\section*{Question}

\textbf{Can trapped water close a bonding gap by oxidising the silicon?}

Two plasma-activated silicon wafers are joined, and over part of the interface there remains a gap of 1 nm, filled with water. Suppose that during the anneal this water oxidises the silicon, that the hydrogen escapes, and that the oxide takes up more room than the silicon it was made from. The two faces then grow towards each other. Will they meet if I anneal for long enough? If not, what fraction of the gap is closed? And does it help to start from a narrower gap, to let one wafer do all the oxidising, or to have hydroxyl groups on the activated surfaces?

\section*{Answer}

At fixed wafer separation, and with all hydrogen removed, oxidation by the water in a gap closes at most the fraction
\begin{equation}
f=\frac{v_{\rm ox}-v_{\rm Si}}{2v_{\rm w}}
\label{eq:f}
\end{equation}
of that gap. Here $v_{\rm ox}$ is the volume per SiO$_2$ unit, $v_{\rm Si}$ the volume per silicon atom and $v_{\rm w}$ the volume per water molecule. With the assumed volumes of the model in the last section, $f=0.42$, so more than half of the gap remains however long the anneal lasts. The proof rests on the conservation of atoms and a sum of volumes.

\subsection*{Premises and conventions}

Consider a column of fixed cross-section that runs through both wafers at right angles to the interface. Its ends are two planes, one in each wafer, attached to the crystal and deep enough for the oxidation not to reach them. Between these planes lie silicon, any oxide that is there from the start, and the gap. The \emph{gap} is the part of the column not occupied by solid, whether it holds water or is empty.

All amounts are counted per unit area of the column, so a number $N$ of particles is an areal density and a volume is a length. In particular, $g$ is the gap volume per unit area, which for flat parallel faces is the gap width. Its initial value is $g_0$. There are four premises.

\begin{description}
\item[P1, fixed separation.] The distance $L$ between the end planes is constant. Whatever holds the wafers at this distance, such as regions where they already touch, lies outside the column.
\item[P2, constant additive volumes.] The volumes $v_{\rm Si}$, $v_{\rm ox}$ and $v_{\rm w}$ are constants, with $v_{\rm ox}>v_{\rm Si}$, and the volume of each phase is its number of units times the volume per unit. Old and new oxide have the same $v_{\rm ox}$.
\item[P3, closed supply.] Water initially fills a fraction $s$ of the gap, with $0<s\le1$. No silicon or oxygen enters or leaves the column.
\item[P4, hydrogen leaves.] In the initial state, and in the state compared with it, the column contains crystalline silicon, stoichiometric SiO$_2$, water in the gap, and nothing else. Hydrogen released from the water leaves as H$_2$.
\end{description}

The quantity to be bounded is the \emph{closure}
\begin{equation}
\phi=\frac{g_0-g}{g_0},
\label{eq:phi}
\end{equation}
which is 0 for an unchanged gap and 1 for a gap completely filled with solid.

\subsection*{Step 1: Conservation of atoms fixes the reaction}

Let $N_{\rm Si}$ count the atoms of unoxidised silicon, $N_{\rm ox}$ the oxide units and $N_{\rm w}$ the water molecules, and let $N_{\rm H_2}$ count the hydrogen molecules that have left. Write $\Delta$ for the change from the initial state. By P3 and P4, the balances for silicon, oxygen and hydrogen atoms are, in that order,
\begin{align}
\Delta N_{\rm Si}+\Delta N_{\rm ox}&=0,\nonumber\\
2\Delta N_{\rm ox}+\Delta N_{\rm w}&=0,\label{eq:atoms}\\
2\Delta N_{\rm w}+2\Delta N_{\rm H_2}&=0.\nonumber
\end{align}
These are three independent equations for four changes, so one parameter is free. Choose it to be the number of oxide units formed, $\xi=\Delta N_{\rm ox}$, which is positive for oxidation. The first equation then gives the silicon change, the second the water change, and the third, with that water change inserted, the hydrogen:
\begin{equation}
\Delta N_{\rm Si}=-\xi,\qquad \Delta N_{\rm w}=-2\xi,\qquad \Delta N_{\rm H_2}=2\xi.
\label{eq:changes}
\end{equation}
Thus $\xi$ is the extent of the net reaction
\begin{equation}
\mathrm{Si}+2\,\mathrm{H_2O}\longrightarrow\mathrm{SiO_2}+2\,\mathrm{H_2}.
\label{eq:reaction}
\end{equation}
The balances compare two states and contain nothing about the path between them. Any mechanism whose intermediates have disappeared in the second state therefore gives Eq.~\eqref{eq:changes}. Each oxide unit needs two oxygen atoms and each water molecule brings one, which is the origin of the 2 in Eq.~\eqref{eq:f}.

\subsection*{Step 2: The gap limits the supply of water}

The water initially occupies a volume $sg_0$ per unit area. By P2 the number of molecules is
\begin{equation}
N_0=\frac{sg_0}{v_{\rm w}}.
\label{eq:N0}
\end{equation}
After the reaction has advanced by $\xi$, there remain $N_{\rm w}=N_0-2\xi$ molecules. This number cannot be negative, so $\xi\le N_0/2$. Define the conversion $x=2\xi/N_0$ as the fraction of the water that has reacted. Then
\begin{equation}
\xi=\frac{x\,s\,g_0}{2v_{\rm w}},\qquad 0\le x\le1.
\label{eq:xi}
\end{equation}
Complete oxidation means $x=1$: the water is used up, while silicon remains in excess because the end planes lie in unreacted crystal.

\subsection*{Step 3: The volume balance gives the limit}

The column is made up of silicon, oxide and gap. By P2 its length is
\begin{equation}
L=N_{\rm Si}v_{\rm Si}+N_{\rm ox}v_{\rm ox}+g.
\label{eq:L}
\end{equation}
The water has no term of its own, because it lies inside the gap. Subtract the initial form of this equation from the later one. By P1 the left side does not change, and Eq.~\eqref{eq:changes} supplies the changes on the right:
\begin{equation}
0=-\xi v_{\rm Si}+\xi v_{\rm ox}+(g-g_0).
\end{equation}
Solving for the gap gives
\begin{equation}
g=g_0-\xi\,(v_{\rm ox}-v_{\rm Si}).
\label{eq:g}
\end{equation}
Each oxide unit narrows the gap by its own volume less the volume of the silicon atom it has absorbed. Insert Eq.~\eqref{eq:xi} into Eq.~\eqref{eq:g} and use the definition \eqref{eq:phi}:
\begin{equation}
\phi=x\,s\,\frac{v_{\rm ox}-v_{\rm Si}}{2v_{\rm w}}=x\,s\,f.
\label{eq:xsf}
\end{equation}
Since $f$ is positive and neither $x$ nor $s$ exceeds 1,
\begin{equation}
\boxed{\;\phi\le f,\qquad g\ge(1-f)\,g_0\;}
\label{eq:bound}
\end{equation}
with equality when the gap starts full and all its water reacts. This is the limit, and its range of validity is P1 to P4. It is the ratio of the solid volume gained in one reaction event, $v_{\rm ox}-v_{\rm Si}$, to the gap volume $2v_{\rm w}$ needed to store the water for that event.

Three consequences follow from Eq.~\eqref{eq:xsf}. First, $g_0$ has cancelled. A narrower gap has less room to fill but holds proportionally less water, so at the same $x$ and $s$, and in particular in the limit $x=s=1$, the fraction closed is the same. Second, the amount of oxide present at the start has dropped out in the subtraction. Third, with the volumes constant, the annealing time, the temperature and the rate at which water crosses the oxide act on $\phi$ through $x$ alone. They decide how closely the limit is approached and cannot raise it.

\subsection*{Step 4: There is room for the reaction to finish}

For the equality in Eq.~\eqref{eq:bound} to be attainable, the unreacted water must fit into the shrinking gap at every stage. The gap is $g=g_0(1-xsf)$, and the remaining water occupies $N_{\rm w}v_{\rm w}=sg_0(1-x)$. Their difference is the empty volume per unit area,
\begin{equation}
g_{\rm e}=g-N_{\rm w}v_{\rm w}=g_0\left[\,1-s+xs\,(1-f)\,\right].
\label{eq:empty}
\end{equation}
If $f<1$, both $1-s$ and $xs(1-f)$ are non-negative, so the water fits for every $x$ from 0 to 1. By Eq.~\eqref{eq:f}, the condition $f<1$ is the same as
\begin{equation}
v_{\rm ox}<v_{\rm Si}+2v_{\rm w},
\label{eq:cond}
\end{equation}
which says that the oxide is smaller than the silicon and the water that made it. The solid then expands while solid and water together contract. A gap that starts full develops the empty volume $x(1-f)g_0$, and at $x=1$ this is the whole of the remaining gap.

If $f=1$, a full gap stays full and closes as the last water reacts. If $f>1$, Eq.~\eqref{eq:empty} with $s=1$ is negative for any $x>0$, so a full gap cannot react without violating one of the premises. From here on I take $0<f<1$.

\subsection*{Step 5: Where the interfaces move}

Take flat faces, and let the wafers $i=1,2$ form $\xi_i$ oxide units each, with $\xi_1+\xi_2=\xi$. In wafer $i$ the boundary of the crystal recedes from the gap by $d_i=\xi_iv_{\rm Si}$, and the oxide on it thickens by $t_i=\xi_iv_{\rm ox}$. The outer face of the oxide therefore advances into the gap by $t_i-d_i$. The two advances add to
\begin{equation}
(t_1-d_1)+(t_2-d_2)=(\xi_1+\xi_2)(v_{\rm ox}-v_{\rm Si}),
\end{equation}
in agreement with Eq.~\eqref{eq:g}. The sum depends on the total $\xi$ and not on its division. Letting one wafer do all the oxidising gives the same closure as sharing it equally, and the presence of two faces brings no further factor of 2, because both draw on the same water.

For $x=s=1$, the total thicknesses of silicon consumed and of oxide grown are
\begin{equation}
d=\frac{v_{\rm Si}}{2v_{\rm w}}\,g_0,\qquad t=\frac{v_{\rm ox}}{2v_{\rm w}}\,g_0,\qquad t-d=fg_0.
\label{eq:td}
\end{equation}
The ratio $t/g_0$ thus overstates the closure by $d/g_0$: a part $d$ of the new oxide takes the place of silicon, and the remainder enters the gap.

\subsection*{What full closure would take}

\textbf{More water (relaxing P3).} Setting $g=0$ in Eq.~\eqref{eq:g} requires $\xi=g_0/(v_{\rm ox}-v_{\rm Si})$. This consumes $2\xi$ water molecules, equivalent to a water layer of thickness
\begin{equation}
w=2\xi v_{\rm w}=\frac{g_0}{f},
\label{eq:w}
\end{equation}
which is more than the gap holds. The same total follows if the gap is repeatedly refilled and each filling reacts completely. Every filling multiplies the gap by $1-f$, so after $k$ fillings it is $g_k=(1-f)^kg_0$. The next filling supplies a layer $g_k$ of water, and the geometric series gives
\begin{equation}
\sum_{k=0}^{\infty}g_k=\frac{g_0}{1-(1-f)}=\frac{g_0}{f}.
\end{equation}
Since $g_k>0$ for every $k$, no finite number of such fillings closes the gap.

\textbf{Motion of the wafers (relaxing P1).} If the end planes approach each other by $\delta$, the left side of Eq.~\eqref{eq:L} changes by $-\delta$, and the same subtraction gives
\begin{equation}
g=g_0-\xi\,(v_{\rm ox}-v_{\rm Si})-\delta\ \ge\ (1-f)\,g_0-\delta.
\end{equation}
Full closure then requires $\delta\ge(1-f)g_0$. The limit therefore bounds the share that solid expansion contributes. A gap can still vanish if displacement of the wafers supplies the rest.

\textbf{Porous oxide (relaxing P2).} Suppose the new oxide contains pores that make up a fraction $p$ of its volume, while its solid part keeps the volume $v_{\rm ox}$ per unit. At $x=s=1$ its overall thickness is $t/(1-p)$. The faces meet when this equals the original gap plus the space vacated by silicon, $g_0+d$. With Eq.~\eqref{eq:td}, this happens at
\begin{equation}
p=1-\frac{t}{g_0+d}=1-\frac{v_{\rm ox}}{v_{\rm Si}+2v_{\rm w}}.
\label{eq:p}
\end{equation}
The pore volume per unit area is then $g_0+d-t=(1-f)g_0$. The unfilled volume is the same as before, now distributed through the oxide.

\subsection*{An uneven gap: volume closed and area closed}

Steps 1 to 3 use volumes and make no use of flatness. Let the initial local width $h$ vary across the column with area average $\langle h\rangle=g_0$, and let $u$ be the combined local advance of the two faces, with $0\le u\le h$. Equation~\eqref{eq:bound} becomes
\begin{equation}
\langle u\rangle\le fg_0.
\label{eq:mean}
\end{equation}
If the water reacts where it starts and the solid does not move sideways, each narrow column obeys the limit separately. Then $u\le fh$, and no place with $h>0$ closes. If the water can move sideways within the column, narrow places can close with water taken from wide ones. Wherever the faces meet, $u=h$, so Eq.~\eqref{eq:mean} says that the closed region can have held at most the fraction $f$ of the initial gap volume.

To turn this into an area, take a model in which $h$ is uniformly distributed between 0 and $2g_0$. Among all regions covering a fraction $a$ of the area, the one with the least gap volume consists of the narrowest places, since exchanging any part for a narrower part of equal area lowers the volume. That region is $h\le2ag_0$, and its volume per unit area of the column is
\begin{equation}
\int_0^{2ag_0}h\,\frac{dh}{2g_0}=a^2g_0.
\end{equation}
This cannot exceed $fg_0$, so the closed area fraction obeys
\begin{equation}
a\le\sqrt f.
\label{eq:amax}
\end{equation}

For a definite growth rule, suppose instead that the faces advance at the same rate everywhere and stop locally where they meet. Then $u=\min(h,u_0)$, where $u_0$ is the advance in the places still open, and the closed area fraction is $a=u_0/(2g_0)$. The mean advance is
\begin{equation}
\langle u\rangle=\int_0^{u_0}h\,\frac{dh}{2g_0}+\int_{u_0}^{2g_0}u_0\,\frac{dh}{2g_0}=u_0-\frac{u_0^2}{4g_0}=(2a-a^2)\,g_0.
\end{equation}
For $x=s=1$ this equals $fg_0$, so $(1-a)^2=1-f$. The root between 0 and 1 is
\begin{equation}
a=1-\sqrt{1-f}.
\label{eq:aeq}
\end{equation}
The area brought into contact thus depends on the profile of the gap and on where the oxide grows, while the volume fraction closed at $x=s=1$ is $f$ in each case.

\subsection*{Hydroxyl groups and water bound in the solid}

Represent the activated surfaces by oxide layers that carry hydroxyl groups and may hold absorbed water. This relaxes P4 and adds a source of oxygen to the water in the gap. Take each hydroxyl group to sit on a silicon atom whose four bonds all go to oxygen. Two such groups differ from an oxygen bridge by one water molecule:
\begin{equation}
2\,({\equiv}\mathrm{Si{-}OH})\longrightarrow{\equiv}\mathrm{Si{-}O{-}Si}{\equiv}+\mathrm{H_2O}.
\end{equation}
For counting atoms, the layers are therefore SiO$_2$ plus an amount of \emph{bound water}
\begin{equation}
B=N_{\rm abs}+\tfrac12N_{\rm OH},
\label{eq:B}
\end{equation}
where $N_{\rm abs}$ counts absorbed molecules and $N_{\rm OH}$ hydroxyl groups, both summed over the two wafers. Let $B_0$ be the initial value. Extend P2 by assuming that each bound molecule adds a constant volume $v_{\rm b}\ge0$ to the solid.

The oxygen balance gains a term $\Delta B$, and Eq.~\eqref{eq:L} gains a term $Bv_{\rm b}$. The two balances become
\begin{align}
2\xi&=(N_0-N_{\rm w})+(B_0-B),\\
g_0-g&=\xi\,(v_{\rm ox}-v_{\rm Si})-(B_0-B)\,v_{\rm b}.
\end{align}
Eliminate $\xi$, and use $(v_{\rm ox}-v_{\rm Si})/2=fv_{\rm w}$ from Eq.~\eqref{eq:f}:
\begin{equation}
g_0-g=fv_{\rm w}\,(N_0-N_{\rm w})+(fv_{\rm w}-v_{\rm b})(B_0-B).
\label{eq:general}
\end{equation}
A molecule taken from the gap adds $fv_{\rm w}$ to the solid when it reacts. A bound molecule adds the same amount but also gives up the volume $v_{\rm b}$ that it occupied there.

If the gap starts full and all hydrogen leaves, then $N_0=g_0/v_{\rm w}$ and $N_{\rm w}=B=0$, so that
\begin{equation}
\phi=f+\frac{(fv_{\rm w}-v_{\rm b})\,B_0}{g_0},
\label{eq:phiB}
\end{equation}
provided the right side does not exceed 1. Bound water helps if $v_{\rm b}<fv_{\rm w}$, and it helps most for $v_{\rm b}=0$. At a given $B_0$ its contribution to $\phi$ grows as the gap narrows, because this part of the supply does not shrink with the gap. For $v_{\rm b}<fv_{\rm w}$, setting $\phi=1$ gives the widest gap $g_{\rm c}$ that a given $B_0$ can close, or the bound water $B_{\rm c}$ needed to close a given gap:
\begin{equation}
g_{\rm c}=\frac{(fv_{\rm w}-v_{\rm b})\,B_0}{1-f},\qquad B_{\rm c}=\frac{(1-f)\,g_0}{fv_{\rm w}-v_{\rm b}}.
\label{eq:crit}
\end{equation}

Equation~\eqref{eq:general} also shows why the departure of the hydrogen belongs among the premises. Start with $B_0=0$ and a full gap, and let all the water become bound without oxidising any silicon, so that $N_{\rm w}=0$ and $B=N_0$. The terms in $f$ cancel and leave $\phi=v_{\rm b}/v_{\rm w}$, which exceeds $f$ if $v_{\rm b}>fv_{\rm w}$. A solid that swells by retaining water is therefore not subject to Eq.~\eqref{eq:bound}.

\subsection*{Numerical illustration}

Take the gap of the question, $g_0=1$ nm, initially full of water. Describe the materials by a model with the assumed round volumes $v_{\rm Si}=0.020$ nm$^3$, $v_{\rm ox}=0.045$ nm$^3$ and $v_{\rm w}=0.030$ nm$^3$; all results below are those of this model. The volumes satisfy Eq.~\eqref{eq:cond}, so the reaction has room to finish, and Eq.~\eqref{eq:f} gives
\begin{equation}
f=\frac{0.045-0.020}{2\times 0.030}=0.417.
\end{equation}
At complete conversion, Eqs.~\eqref{eq:changes}, \eqref{eq:N0}, \eqref{eq:xi}, \eqref{eq:g} and \eqref{eq:td} give the following amounts, summed over both wafers.

\begin{center}
\begin{tabular}{lll}
\hline
Quantity & Symbol & Value\\
\hline
Water molecules consumed & $N_0$ & 33.3 nm$^{-2}$\\
Oxide units formed & $\xi$ & 16.7 nm$^{-2}$\\
Hydrogen molecules released & $2\xi$ & 33.3 nm$^{-2}$\\
Silicon consumed & $d$ & 0.333 nm\\
Oxide grown & $t$ & 0.750 nm\\
Net advance of the faces & $t-d$ & 0.417 nm\\
Remaining gap & $g$ & 0.583 nm\\
\hline
\end{tabular}
\end{center}

Closing the remainder would take a total water supply equivalent to 2.40 nm by Eq.~\eqref{eq:w}, or an approach of the wafers by 0.583 nm, or a pore fraction of 0.438 in the new oxide by Eq.~\eqref{eq:p}. If the same mean gap is spread uniformly over widths from 0 to 2 nm, equal growth rates bring a fraction 0.236 of the area into contact by Eq.~\eqref{eq:aeq}, and no placement of the oxide achieves more than 0.645 by Eq.~\eqref{eq:amax}.

Finally, give each activated face an assumed 5 hydroxyl groups per nm$^2$ and no absorbed water, and assume the most favourable value $v_{\rm b}=0$. Equation~\eqref{eq:B} gives $B_0=5.0$ nm$^{-2}$, and Eq.~\eqref{eq:phiB} raises the closure from 0.417 to 0.479. By Eq.~\eqref{eq:crit}, this supply suffices for gaps up to 0.107 nm, whereas the 1 nm gap would need $B_{\rm c}=46.7$ nm$^{-2}$, which is 9.3 times as much. With all its water and all its hydroxyl groups consumed, the model gap is still 0.521 nm wide.

How narrow must a gap be for oxidation to close it? The plot shows the closure of Eq.~\eqref{eq:phiB}, cut off at $\phi=1$, against the initial width of a full gap, for the model volumes and either no bound water or $B_0=5.0$ nm$^{-2}$. The water in the gap alone closes the same fraction $f=0.417$ at every width, whereas with the hydroxyl groups the closure rises as the gap narrows and is complete below $g_{\rm c}=0.107$ nm for $v_{\rm b}=0$, or below half that width for $v_{\rm b}=fv_{\rm w}/2$.

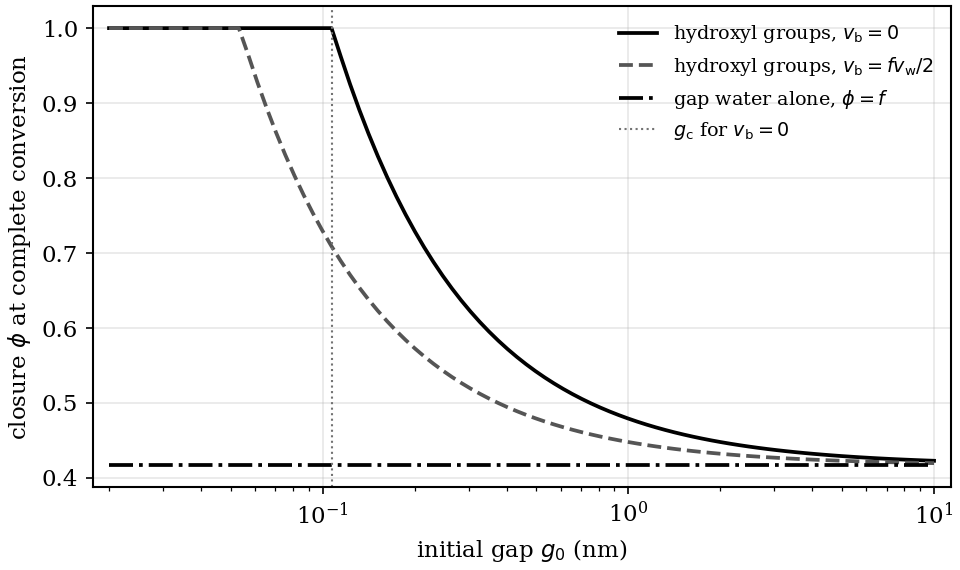

